\section*{Optimum beam splitter of a one-loop pulse stretcher: limits and scaling}

A one-loop stretcher splits a pulse at a beam splitter, sends one part straight to the output and circulates the rest in a delay loop, which releases it in portions. This page derives how the duration grows with the splitter reflectivity $R$ and the loop length $L$. The worked case is a KrF pulse of 15 ns with a loop of 9 m.

\subsection*{Premises and conventions}

\begin{itemize}
\item Splitter and loop are lossless. The splitter reflects the fraction $R$ and transmits $1-R$ from either side, with $0<R<1$.
\item The reflected part of the incoming pulse goes directly to the output. The transmitted part enters the loop. At each return the splitter transmits the fraction $1-R$ to the output and reflects the fraction $R$ into the next round trip.
\item The loop has refractive index 1, so one round trip takes $T=L/c$.
\item Powers add: where replicas overlap, their interference terms average to zero. The limit of a short delay is therefore taken as a long pulse at fixed $T$.
\item Duration means the time-integral-square (TIS) duration of the power $I(t)$,
\begin{equation}
\tau=\frac{\left(\int I\,dt\right)^2}{\int I^2\,dt}.
\end{equation}
The stated pulse length is the TIS duration $\tau_0$ of the input. For a rectangular pulse it equals the full width.
\end{itemize}

\subsection*{Dimensional analysis}

Multiplying $I$ by a constant leaves $\tau$ unchanged, so the pulse energy drops out. The length $L$ and the speed $c$ enter through $T$ alone. The remaining quantities are two times, the number $R$ and the pulse shape, hence
\begin{equation}
\frac{\tau_{\rm out}}{\tau_0}=G(R,x;\text{shape}),\qquad x=\frac{L}{c\,\tau_0}.
\end{equation}
In the worked case $T$ is 30.0 ns and $x$ is 2.00.

\subsection*{The growth factor}

The output is $I_{\rm out}(t)=\sum_k a_k I(t-kT)$ with the energy fractions
\begin{equation}
a_0=R,\qquad a_k=(1-R)^2R^{k-1}\quad(k\ge1).
\end{equation}
They sum to 1. Let $C(s)=\int I(t)I(t+s)\,dt/\int I^2\,dt$ be the normalised autocorrelation of the input. Squaring and integrating the output gives
\begin{equation}
\frac1G=S_0+2\sum_{m\ge1}S_m\,C(mT),\qquad S_m=\sum_k a_ka_{k+m}.
\end{equation}
The geometric sums are
\begin{align}
S_0&=R^2+\frac{(1-R)^4}{1-R^2}=\frac{1-3R+4R^2}{1+R},\\
S_m&=(1-R)^2R^m\left[1+\frac{1-R}{1+R}\right]=\frac{2(1-R)^2R^m}{1+R}\quad(m\ge1).
\end{align}
If the pulse is no longer than $T$ from start to end, the replicas do not overlap and every $C(mT)$ with $m\ge1$ vanishes. What remains is
\begin{equation}
G_0(R)=\frac{1+R}{1-3R+4R^2}.
\end{equation}
This plateau value contains neither $x$ nor the pulse shape. Lengthening the loop further widens the dark gaps between replicas, and the gaps add nothing to either integral in $\tau$.

\subsection*{The optimum and its tolerance}

Polynomial division gives $1/G_0=4(1+R)+8/(1+R)-11$. Completing the square turns this into
\begin{equation}
\frac1{G_0}=8\sqrt2-11+\frac{4(R-R_*)^2}{1+R},\qquad R_*=\sqrt2-1.
\end{equation}
The last term is never negative and vanishes at $R_*$. The maximum is therefore
\begin{equation}
G_*=\frac1{8\sqrt2-11}=\frac{11+8\sqrt2}{7}.
\end{equation}
In numbers, $R_*$ is 0.414 and $G_*$ is 3.19. At this setting the first four replicas carry 41.4 \%, 34.3 \%, 14.2 \% and 5.89 \% of the energy.

Near the optimum $1+R$ may be replaced by $\sqrt2$, so the relative loss of growth is $2\sqrt2\,G_*(R-R_*)^2$ to leading order. A loss of 1 \% corresponds to a deviation of 0.0333 in $R$ on either side.

\subsection*{Small and large reflectivity}

\textbf{No overlap.} Expanding $G_0$ about the two ends gives
\begin{align}
G_0&=1+4R+8R^2+\dots &&(R\to0),\\
G_0&=1+2\varepsilon+3\varepsilon^2+\dots &&(\varepsilon=1-R\to0).
\end{align}
At small $R$ the main pulse makes one round trip, and weak replicas of energy fraction close to $R$ stand before and after it. At $R$ near 1 the main pulse goes straight through, and the fraction $\varepsilon$ trails behind it.

The two leading corrections, $4R$ and $2(1-R)$, are equal at $R=1/3$. This crossover lies below $R_*$. The growth there is $G_0=3$, and $R=1/2$ gives the same value. Between these two reflectivities $G_0$ exceeds 3, because $G_0>3$ is equivalent to $(3R-1)(2R-1)<0$.

\textbf{With overlap.} Keep $x$ fixed. For small $R$, $S_0=1-4R+\dots$ and $S_1=2R+\dots$, while the later $S_m$ are of higher order. Hence
\begin{equation}
G=1+4R\,[1-C(T)]+\dots\qquad(R\to0).
\end{equation}
Overlap reduces the slope. For $R$ near 1, every $S_m$ with $m\ge1$ is at most of order $\varepsilon^2$. If $\sum_m C(mT)$ converges, the overlap terms are of order $\varepsilon^2$ too, and
\begin{equation}
G=1+2\varepsilon+\dots\qquad(R\to1)
\end{equation}
holds for any fixed $x>0$. The trailing energy is spread over so many round trips that its overlap with the main pulse enters at second order.

\subsection*{Long delay: approach to the plateau}

A rectangular pulse has $C(mT)=\max(0,1-mx)$. It reaches the plateau at $x=1$ and stays there.

A Gaussian pulse has tails. With $I\propto\exp(-2\pi t^2/\tau_0^2)$ its TIS duration is $\tau_0$ and $C(mT)=\exp(-\pi m^2x^2)$. The leading correction at large $x$ comes from neighbouring replicas:
\begin{equation}
\frac1G=\frac1{G_0}+\frac{4R(1-R)^2}{1+R}\,e^{-\pi x^2}+\dots
\end{equation}
The next term carries $e^{-4\pi x^2}$.

\subsection*{Short delay: the pulse edges matter}

\textbf{Rectangular pulse.} Write $\max(0,1-mx)=1-mx+\max(0,mx-1)$ and use $S_0+2\sum_{m\ge1} S_m=1$ with $\sum_{m\ge1} mR^m=R/(1-R)^2$. For $x=1/N$ with a positive integer $N$, the sums close:
\begin{equation}
\frac1G=1-\frac{4xR}{1+R}\left(1-R^N\right).
\end{equation}
Between neighbouring points $x=1/N$ the quantity $1/G$ is linear in $x$, because every term is. At fixed $R$ and $x\to0$ the power $R^N$ vanishes, so
\begin{equation}
G=1+\frac{4R}{1+R}\,x+\dots,\qquad \tau_{\rm out}=\tau_0+\frac{4R}{1+R}\,T+\dots
\end{equation}
A long rectangular pulse thus gains a fixed time, whereas a pulse on the plateau is multiplied by a fixed factor.

\textbf{Gaussian pulse.} Now $1-C(mT)=\pi m^2x^2+\dots$, and $\sum_{m\ge1} m^2R^m=R(1+R)/(1-R)^3$ gives
\begin{equation}
G=1+\frac{4\pi R}{1-R}\,x^2+\dots
\end{equation}
The growth starts quadratically, and the added time $4\pi R\,T^2/[(1-R)\tau_0]$ shrinks as the pulse gets longer.

\subsection*{The optimum moves when replicas overlap}

For a rectangular pulse with $x=1/N$, maximising $G$ means maximising $R(1-R^N)/(1+R)$. Setting the derivative to zero gives
\begin{equation}
(N+1)R^N+N R^{N+1}=1.
\end{equation}
The left side rises from 0 to $2N+1$ on $0\le R\le1$, so there is one root, and it is the maximum. For $N=1$ the condition is $R^2+2R=1$, which returns $R_*$.

For large $N$, rewrite the condition as $R^N(N+1+NR)=1$. The bracket lies between $N+1$ and $2N+1$, so $\ln(1/R)$ lies between $\ln(N+1)/N$ and $\ln(2N+1)/N$. Both bounds tend to zero, hence $R\to1$ and the bracket approaches $2N$. To leading order
\begin{equation}
1-R_{\rm opt}\simeq\frac{\ln(2N)}{N},\qquad G_{\rm opt}\simeq1+2x.
\end{equation}
For a long rectangular pulse the optimum splitter is therefore a strong reflector, and the time gained approaches two round trips.

Reflectivity $R$ runs from 0 to 1 in the plot of the growth factor $G$ for a rectangular pulse, with $x$ held at 1, 1/2, 1/4 and 1/8. As $x$ decreases, the maximum becomes lower and moves from $R_*$ towards higher reflectivity.

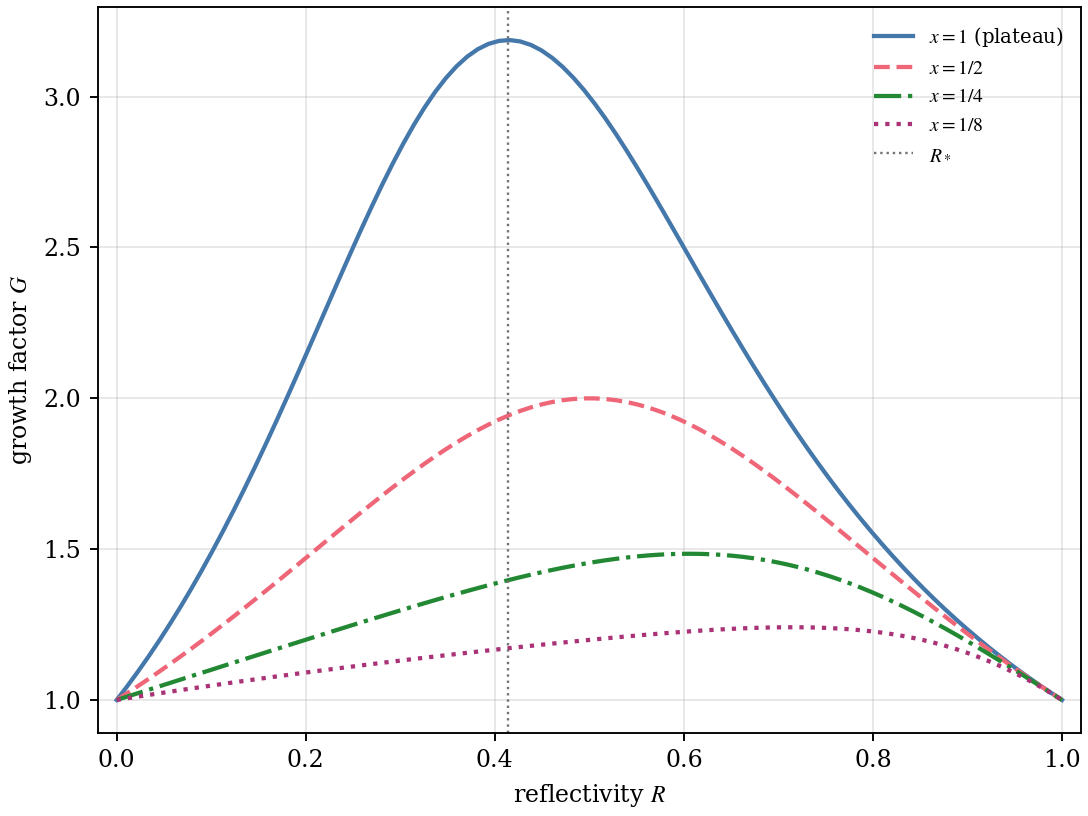

The table lists the optimum for a rectangular pulse of 15 ns.

\begin{center}
\begin{tabular}{cccc}
$x$ & $L$ (m) & $R_{\rm opt}$ & $G_{\rm opt}$\\ \hline
1 & 4.50 & 0.414 & 3.19\\
1/2 & 2.25 & 0.500 & 2\\
1/4 & 1.12 & 0.606 & 1.48\\
1/8 & 0.562 & 0.715 & 1.24
\end{tabular}
\end{center}

\subsection*{Where the crossovers in loop length lie}

Define the crossover $x_c$ as the delay at which the leading short-delay form of $1/G$ meets the plateau $1/G_0=1-4R(1-R)/(1+R)$. Equating the corrections gives
\begin{equation}
x_c=1-R\ \ \text{(rectangular)},\qquad x_c=\frac{1-R}{\sqrt{\pi(1+R)}}\ \ \text{(Gaussian)}.
\end{equation}
At $R_*$ and 15 ns these are loops of 2.63 m and 1.25 m.

The crossover marks where the short-delay law gives way, and the full plateau needs a longer loop. For the rectangular pulse the plateau starts at $L=c\tau_0$, the first row of the table. For the Gaussian pulse, let the neighbour term raise $1/G$ by 1 \% of its plateau value at $R_*$. This happens at a loop length of 5.59 m.

\subsection*{Numbers for the worked case}

\begin{itemize}
\item \textbf{Rectangular pulse.} Since $x>1$, the replicas do not overlap. With $R_*$ the TIS duration grows from 15 ns to 47.8 ns.
\item \textbf{Gaussian pulse of the same TIS duration.} At $R_*$ the neighbour term raises $1/G$ by 4.4 parts per million.
\item \textbf{Longer loop.} For the rectangular pulse, doubling the loop length leaves $G$ unchanged.
\item \textbf{Shorter loop.} A rectangular pulse in a loop with $x=1/2$ grows by 1.94 if $R_*$ is kept, and by 2 with the reflectivity from the table.
\item \textbf{Exchanged ports.} If the transmitted part goes directly to the output and the reflected part enters the loop, the same recursion holds with $R$ read as the transmittance. A splitter of reflectance $R_*$ in that layout has a direct fraction $1-R_*$, and the plateau growth drops to 2.58.
\end{itemize}